## Melting voltage of a confined cell: limits and scaling

**Premises.** A homogeneous, isotropic solid has conductivities $k(T)>0$ and $\sigma(T)=1/\rho(T)>0$. Heat and current leave through two electrodes at temperature $T_0$ and potentials $0$ and $V$; all other walls are insulating. The state is steady and thermoelectric terms are omitted. Then

$$\nabla\cdot(\sigma\nabla\varphi)=0,\qquad \nabla\cdot(k\nabla T)=-\sigma|\nabla\varphi|^2 .$$

**Geometry drops out.** Let

$$u=\int_{T_0}^{T}k\rho\,dT'-\tfrac12\varphi(V-\varphi),\qquad \sigma\nabla u=k\nabla T-\sigma\left(\tfrac V2-\varphi\right)\nabla\varphi .$$

The two field equations give $\nabla\cdot(\sigma\nabla u)=0$. Since $u=0$ on the electrodes and its normal flux vanishes on the walls, multiplying by $u$ and integrating gives $\int\sigma|\nabla u|^2d^3x=0$, so $u=0$ throughout. The peak lies where $\varphi=V/2$, a value reached by continuity:

$$\int_{T_0}^{T_{\max}}k\rho\,dT=\frac{V^2}{8}.$$

The melting voltage $V_m$ is the drop $V$ at which $T_{\max}$ reaches the melting temperature $T_m$. Enlarging every length by a factor $a$ leaves $V_m$ unchanged. Fields scale as $1/a$ and areas as $a^2$, so current and power at melting scale as $a$.

**Dimensional analysis.** The model of a confined Sb cell takes $\rho=\rho_0[1+\beta(T-T_0)]$ and $k=k_l+LT/\rho$. Here $k_l$ is a constant lattice part, and the electronic part follows the Wiedemann–Franz law with the Sommerfeld value $L=\pi^2k_B^2/(3e^2)$. Thus $k\rho=LT+k_l\rho$. The six quantities $V_m,L,T_0,T_m,k_l\rho_0,\beta$ carry two independent units, volt and kelvin, which leaves four groups:

$$v=\frac{V_m}{\sqrt{8L}\,T_0},\quad \theta=\frac{T_m-T_0}{T_0},\quad \lambda=\frac{k_l\rho_0}{LT_0},\quad s=\beta T_0 .$$

Integration gives

$$v^2=(1+\lambda)\theta+\tfrac12(1+\lambda s)\theta^2 .$$

**Regimes.** Take $\theta,\lambda,s>0$ and vary one group at a time. Each time $v^2=P(1+r)$, with $r$ proportional to the varied group, and

$$v\simeq\sqrt P\left(1+\frac r2\right)\ (r\ll1),\qquad v\simeq\sqrt{Pr}\left(1+\frac1{2r}\right)\ (r\gg1).$$

The leading terms cross at $r=1$.

| Group | $P$ | $r$ | Leading power of the group in $v$, small → large |
|---|---|---|---|
| $\theta$ | $(1+\lambda)\theta$ | $\dfrac{(1+\lambda s)\theta}{2(1+\lambda)}$ | 1/2 → 1 |
| $\lambda$ | $\theta+\theta^2/2$ | $\dfrac{\lambda(2+s\theta)}{2+\theta}$ | 0 → 1/2 |
| $s$ | $(1+\lambda)\theta+\theta^2/2$ | $\dfrac{s\lambda\theta}{2(1+\lambda)+\theta}$ | 0 → 1/2 |

The ratio $(1+r/2)/\sqrt{1+r}$ has derivative $r/[4(1+r)^{3/2}]>0$, and the large-$r$ form gives the same ratio with $r\to1/r$. The corrected form on the nearer side of the crossover therefore overestimates $v$ by at most 6.07 %, reached at $r=1$.

$r$ is the only variable left in the plotted $v/\sqrt P=\sqrt{1+r}$, so one curve serves all three groups and no other parameter has to be fixed. The leading terms lie below the full result and cross at $r=1$. The corrected forms lie above it and meet at the same $r$, each following it closely on its own side.

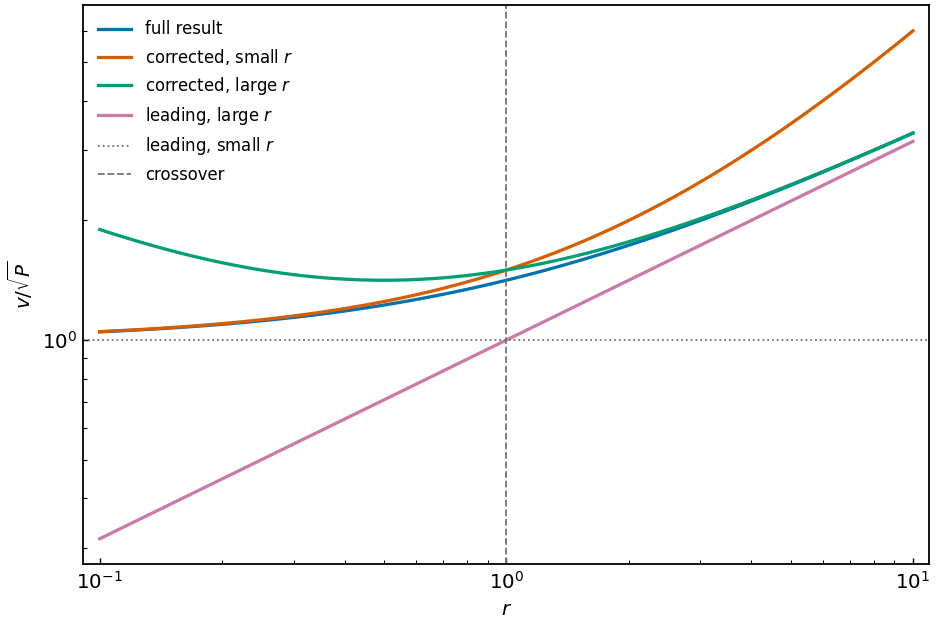

**Numbers.** The electrodes are at $T_0=$ 300 K. Assumed parameters are $T_m=$ 900 K, $\rho_0=$ 4 × 10⁻⁷ Ω m, $\beta=$ 0.004 K⁻¹ and $k_l=$ 5 W m⁻¹ K⁻¹. The model gives $V_m=$ 302 mV.

| Group | Value | Crossover | $r$ | Corrected nearer form (mV) |
|---|---|---|---|---|
| $\theta$ | 2 | 1.92 | 1.04 | 320 |
| $\lambda$ | 0.273 | 0.909 | 0.300 | 305 |
| $s$ | 1.20 | 8.33 | 0.144 | 303 |

The model cell lies on the large side in $\theta$ and on the small side in $\lambda$ and $s$. At fixed $T_0$, $\lambda$ and $s$, the crossover in $\theta$ corresponds to a melting temperature of 875 K.